\section{Pinning factor from a self-consistent sheet of gap states}

A metal placed on bare germanium exchanges electrons with states in the germanium band gap. The exchanged charge forms a dipole layer, and the dipole shifts the very levels that set the charge. With a constant density of gap states, this feedback reduces an imposed level mismatch $\Delta_0$ to $S\Delta_0$, where
\begin{equation}
S=\frac{1}{1+\dfrac{e^2N\delta}{\varepsilon_0\varepsilon_{\rm int}}}.
\label{eq:S}
\end{equation}
The same factor is the slope of the Schottky barrier against the metal work function.

\subsection{Premises and conventions}

The interface is planar and uniform, and $z$ points from the metal into the semiconductor. ``Bare'' means that no oxide or other deliberate interlayer is present. All energies are electron energies, and $e>0$ is the elementary charge. SI units are used. The premises are as follows.

\begin{enumerate}
\item The gap states lie in a sheet at $z=\delta$. Their density $N$, per area and per energy and with spin included, is constant from the valence band edge $E_v$ to the conduction band edge $E_c$.
\item The sheet is neutral when its states are filled up to the charge neutrality level $E_0$ and empty above it.
\item The countercharge lies in a plane at $z=0$ on the metal. The space between the planes has relative permittivity $\varepsilon_{\rm int}$.
\item The metal is an electron reservoir. Its Fermi level $E_F$ keeps a fixed distance from the electrostatic energy at $z=0$.
\item The levels $E_v$, $E_0$ and $E_c$ at the sheet shift rigidly with the electrostatic energy at $z=\delta$.
\item Metal and sheet are in equilibrium, so one Fermi level $E_F$ governs both. It lies in the gap at the sheet.
\item There is no other charge. The occupation is first taken as a sharp step at $E_F$. Both restrictions are relaxed further below.
\end{enumerate}

The level mismatch is defined as
\begin{equation}
\Delta=E_F-E_0 .
\end{equation}
Its imposed value $\Delta_0$ is the value it would have with the sheet held neutral. Let the vacuum levels of metal and semiconductor coincide in that neutral reference state. The metal Fermi level then lies at a depth $\Phi_M$, the work function, below the common vacuum level. With electron affinity $\chi$, band gap $E_g=E_c-E_v$ and $\varphi_0=E_0-E_v$, the neutrality level lies at the depth
\begin{equation}
\Phi_0=\chi+E_g-\varphi_0 .
\end{equation}
Subtracting the two energies gives
\begin{equation}
\Delta_0=\Phi_0-\Phi_M .
\label{eq:D0}
\end{equation}
A metal with a work function below $\Phi_0$ therefore imposes a positive mismatch.

\subsection{Step 1: charge in the sheet}

For $\Delta>0$, the states between $E_0$ and $E_F$ are filled in addition to the neutral filling. Because their density is constant, the number of extra electrons per area is
\begin{equation}
n=\int_{E_0}^{E_F}N\,dE=N\Delta .
\label{eq:n}
\end{equation}
For $\Delta<0$, the same integral is negative and counts missing electrons. The charge per area is thus, for either sign,
\begin{equation}
\sigma=-en=-eN\Delta .
\label{eq:sigma}
\end{equation}

\subsection{Step 2: shift caused by the charge}

Charge conservation puts $-\sigma$ on the metal plane. By Gauss's law, the field vanishes outside the two planes, and between them it is
\begin{equation}
F_z=-\frac{\sigma}{\varepsilon_0\varepsilon_{\rm int}} .
\end{equation}
The potential difference follows by integration:
\begin{equation}
V(\delta)-V(0)=-\int_0^\delta F_z\,dz=\frac{\sigma\delta}{\varepsilon_0\varepsilon_{\rm int}} .
\end{equation}
An electron has potential energy $-eV$. Relative to the metal, the levels of the sheet therefore move by
\begin{equation}
U_{\rm dip}=-\frac{e\sigma\delta}{\varepsilon_0\varepsilon_{\rm int}}
=\frac{e^2N\delta}{\varepsilon_0\varepsilon_{\rm int}}\,\Delta .
\label{eq:dip}
\end{equation}
The second form uses Eq.~\eqref{eq:sigma}. Extra electrons make the sheet negative and raise its levels, which opposes further filling.

It is convenient to define the dimensionless feedback strength
\begin{equation}
g=\frac{e^2N\delta}{\varepsilon_0\varepsilon_{\rm int}} .
\label{eq:g}
\end{equation}
Here $N$ is taken per joule and per square metre. If it is quoted as $N=N_{\rm eV}/(1\,\mathrm{eV})$, then $e^2N=eN_{\rm eV}/(1\,\mathrm{V})$, because $1\,\mathrm{eV}=e\times1\,\mathrm{V}$.

\subsection{Step 3: self-consistency}

Raising $E_0$ by $U_{\rm dip}$ at fixed $E_F$ lowers $E_F-E_0$ by the same amount. Hence
\begin{equation}
\Delta=\Delta_0-U_{\rm dip}=\Delta_0-g\Delta .
\label{eq:sc}
\end{equation}
The mismatch on the right is the final one, since the charge belongs to the final level positions. Collecting terms gives $(1+g)\Delta=\Delta_0$, and so
\begin{equation}
\Delta=S\Delta_0,\qquad S=\frac{1}{1+g},
\label{eq:main}
\end{equation}
which is Eq.~\eqref{eq:S}. For positive $N$, $\delta$ and $\varepsilon_{\rm int}$ we have $g>0$ and $0<S<1$. The mismatch keeps its sign and loses magnitude. The dipole takes up the remainder,
\begin{equation}
\Delta_0-\Delta=(1-S)\Delta_0 .
\end{equation}
The limit $g\to0$ gives $S\to1$, so the imposed mismatch survives. The limit $g\to\infty$ gives $S\to0$, so the neutrality level is pulled to the Fermi level.

Inverting Eq.~\eqref{eq:main} yields
\begin{equation}
\frac{N\delta}{\varepsilon_{\rm int}}=\frac{\varepsilon_0}{e^2}\,\frac{1-S}{S}.
\end{equation}
A value of $S$ thus determines the combination $N\delta/\varepsilon_{\rm int}$, but not its three factors separately.

\subsection{Second route: minimum of the energy}

The result also follows from the energy needed to transfer $n$ electrons per area from metal to sheet. Without the field, the electron added after $n'$ others enters a state at $n'/N$ above the neutrality level. It leaves the metal at $\Delta_0$ above that level. The level contribution is therefore
\begin{equation}
\int_0^n\left(\frac{n'}{N}-\Delta_0\right)dn'=\frac{n^2}{2N}-n\Delta_0 .
\end{equation}
The field has magnitude $e|n|/(\varepsilon_0\varepsilon_{\rm int})$ over the distance $\delta$. Its energy per area is
\begin{equation}
\frac{\varepsilon_0\varepsilon_{\rm int}}{2}
\left(\frac{en}{\varepsilon_0\varepsilon_{\rm int}}\right)^2\delta
=\frac{e^2\delta}{2\varepsilon_0\varepsilon_{\rm int}}\,n^2
=\frac{g}{2N}\,n^2 .
\end{equation}
The sum is
\begin{equation}
u(n)=\frac{1+g}{2N}\,n^2-n\Delta_0 .
\end{equation}
Setting $du/dn=0$ gives
\begin{equation}
n=\frac{N\Delta_0}{1+g}=NS\Delta_0 .
\end{equation}
With $n=N\Delta$ this is again $\Delta=S\Delta_0$. The second derivative $(1+g)/N$ is positive, so the stationary point is a minimum. Its energy is $-NS\Delta_0^2/2$.

The two quadratic terms have the form of two capacitors in series. With $C_{\rm q}=e^2N$ for filling the states and $C_{\rm g}=\varepsilon_0\varepsilon_{\rm int}/\delta$ for the field, $g=C_{\rm q}/C_{\rm g}$ and
\begin{equation}
S=\frac{C_{\rm g}}{C_{\rm g}+C_{\rm q}} .
\end{equation}

\subsection{Consequence for the Schottky barrier}

The electron barrier is the distance from the Fermi level to the conduction band edge at the sheet:
\begin{equation}
\phi_n=E_c-E_F=(E_c-E_0)-(E_F-E_0)=E_g-\varphi_0-\Delta .
\end{equation}
Inserting $\Delta=S\Delta_0$ and Eq.~\eqref{eq:D0} gives
\begin{align}
\phi_n&=E_g-\varphi_0-S(\chi+E_g-\varphi_0-\Phi_M)\nonumber\\
&=S(\Phi_M-\chi)+(1-S)(E_g-\varphi_0).
\label{eq:barrier}
\end{align}
At fixed semiconductor and interface parameters,
\begin{equation}
\frac{d\phi_n}{d\Phi_M}=S .
\end{equation}
This is why $S$ is called the pinning factor, although a small $S$ means strong pinning. The barrier is a weighted mean of $\Phi_M-\chi$, its value without gap-state charge, and $E_g-\varphi_0$, its value when $E_F$ coincides with $E_0$.

Premise 6 requires $0\le\varphi_0+\Delta\le E_g$. Through Eq.~\eqref{eq:main} this becomes a condition on the metal:
\begin{equation}
\Phi_0-\frac{E_g-\varphi_0}{S}\le\Phi_M\le\Phi_0+\frac{\varphi_0}{S}.
\end{equation}

\subsection{An additional fixed charge}

Let a further charge $q_f$ per area lie in the semiconductor at $z>\delta$, with the same value for every metal compared. Neutrality puts $-(\sigma+q_f)$ on the metal plane, so $\sigma+q_f$ replaces $\sigma$ in the field between the planes. Equation~\eqref{eq:sc} becomes
\begin{equation}
\Delta=\Delta_0-g\Delta+\frac{e\delta q_f}{\varepsilon_0\varepsilon_{\rm int}},
\end{equation}
with the solution
\begin{equation}
\Delta=S\left(\Delta_0+\frac{e\delta q_f}{\varepsilon_0\varepsilon_{\rm int}}\right).
\end{equation}
The fixed charge displaces the barrier by the same amount for each metal. The slope $S$ is unchanged.

\subsection{Thermal occupation}

At temperature $T$, let each gap state be filled with the Fermi probability
\begin{equation}
f(E)=\frac{1}{1+e^{(E-E_F)/k_BT}} .
\end{equation}
The neutral filling contains $N\varphi_0$ electrons per area. The excess is
\begin{equation}
n=N\left[\int_{E_v}^{E_c}f(E)\,dE-\varphi_0\right].
\end{equation}
An antiderivative of $f$ is $-k_BT\ln(1+e^{(E_F-E)/k_BT})$. Evaluating it at the band edges and using $\ln(1+e^x)=x+\ln(1+e^{-x})$ at the lower edge gives
\begin{equation}
n=N(\Delta+\xi),\qquad
\xi=k_BT\ln\frac{1+e^{-(E_F-E_v)/k_BT}}{1+e^{-(E_c-E_F)/k_BT}} .
\label{eq:xi}
\end{equation}
For $E_F$ in the gap, each of the two logarithms lies between $0$ and $\ln2$, so $|\xi|<k_BT\ln2$. Replacing $\Delta$ by $\Delta+\xi$ in the feedback term of Eq.~\eqref{eq:sc} gives
\begin{equation}
\Delta=\Delta_0-g(\Delta+\xi)
\quad\Longrightarrow\quad
\Delta=S\Delta_0-(1-S)\xi ,
\label{eq:thermal}
\end{equation}
because $gS=1-S$. Here $\xi$ depends on $\Delta$ through $E_F-E_v=\varphi_0+\Delta$ and $E_c-E_F=E_g-\varphi_0-\Delta$, so the equation is solved for $\Delta$ numerically. The solution is unique: $\Delta+\xi$ has the derivative $f(E_v)-f(E_c)>0$ with respect to $\Delta$, hence $\Delta+g(\Delta+\xi)$ increases strictly and takes the value $\Delta_0$ at most once.

\subsection{Solving by iteration}

A program that alternates between charge and potential can mix a fraction $a>0$ of the new mismatch into the old one. For the sharp occupation this means
\begin{equation}
\Delta_{j+1}=(1-a)\Delta_j+a(\Delta_0-g\Delta_j).
\end{equation}
To keep the imposed value distinct from the iterates, these are numbered from $j=1$, and the starting value is $\Delta_1=a\Delta_0$, the result of one step from zero. With $r=1-a(1+g)=1-a/S$, repeated insertion gives a geometric sum:
\begin{equation}
\Delta_j=a\Delta_0\sum_{i=0}^{j-1}r^i=S\Delta_0(1-r^j).
\end{equation}
For $\Delta_0\ne0$ the iteration converges to $S\Delta_0$ if and only if $|r|<1$, that is, for $0<a<2S$. Without mixing, $a=1$ and $r=-g$, so convergence requires $g<1$. The choice $a=S$ gives $r=0$ and reaches the solution in one step. Divergence of the iteration does not remove the solution of Eq.~\eqref{eq:sc}, which exists for every $g>0$.

\subsection{Numerical illustration: two metals on bare germanium}

The band gap of germanium is 0.66 eV at 300 K (compiled value, Wing 2021). The other parameters define a model interface and are assumed:
\begin{itemize}
\item gap-state density $N$: 5 × 10¹⁴ cm$^{-2}$\,eV$^{-1}$;
\item charge separation $\delta$: 0.4 nm;
\item interface permittivity $\varepsilon_{\rm int}$: 4;
\item neutrality level $\varphi_0$ above the valence band edge: 0.1 eV;
\item electron affinity $\chi$: 4.0 eV;
\item work functions of model metals A and B: 4.1 eV and 4.5 eV.
\end{itemize}

Equation~\eqref{eq:g} gives a feedback strength $g$ of 9.05, and Eq.~\eqref{eq:main} gives a pinning factor $S$ of 0.0995. The neutrality level lies 4.56 eV below the vacuum level. The remaining results, with sharp occupation, are:

\begin{center}
\begin{tabular}{lcc}
Quantity & Metal A & Metal B\\
\hline
Imposed mismatch $\Delta_0$ (eV) & 0.460 & 0.060\\
Final mismatch $\Delta$ (eV) & 0.046 & 0.006\\
Barrier without gap-state charge (eV) & 0.100 & 0.500\\
Barrier $\phi_n$ with gap-state charge (eV) & 0.514 & 0.554\\
\end{tabular}
\end{center}

For metal A, the sheet holds 2.29 × 10¹³ extra electrons per cm$^2$, and the dipole raises its levels by 0.414 eV. Replacing metal A by metal B raises the work function by 0.400 eV but the barrier by 0.040 eV. Both Fermi levels lie in the gap, as premise 6 requires.

The metal work function $\Phi_M$ is varied in the figure, which shows the barrier $\phi_n$ with sharp occupation for the assumed gap-state density, for one tenth of it and for no gap states. The other parameters are held at $\delta$ = 0.4 nm, $\varepsilon_{\rm int}$ = 4, $\varphi_0$ = 0.1 eV, $\chi$ = 4.0 eV and $E_g$ = 0.66 eV. The lines flatten as $N$ grows, and all of them cross at $\Phi_M=\Phi_0$, where the imposed mismatch vanishes and gap states leave the barrier unchanged.

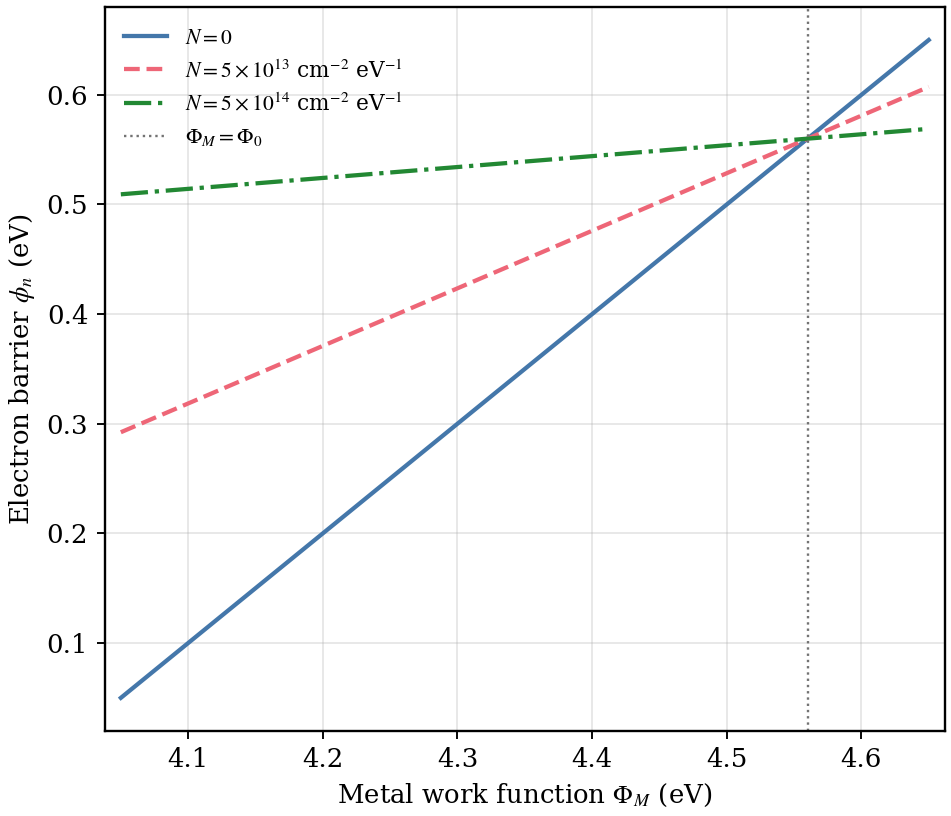

Solving Eq.~\eqref{eq:thermal} at 300 K changes the barriers by 0.083 meV for metal A and 0.39 meV for metal B. Since $g>1$ here, the unmixed iteration diverges, and a convergent one needs a mixing fraction below 0.199. These barriers and the pinning factor are results of the model interface with its assumed parameters. For this interface, a fraction 0.0995 of a work-function change reaches the barrier when the occupation is sharp.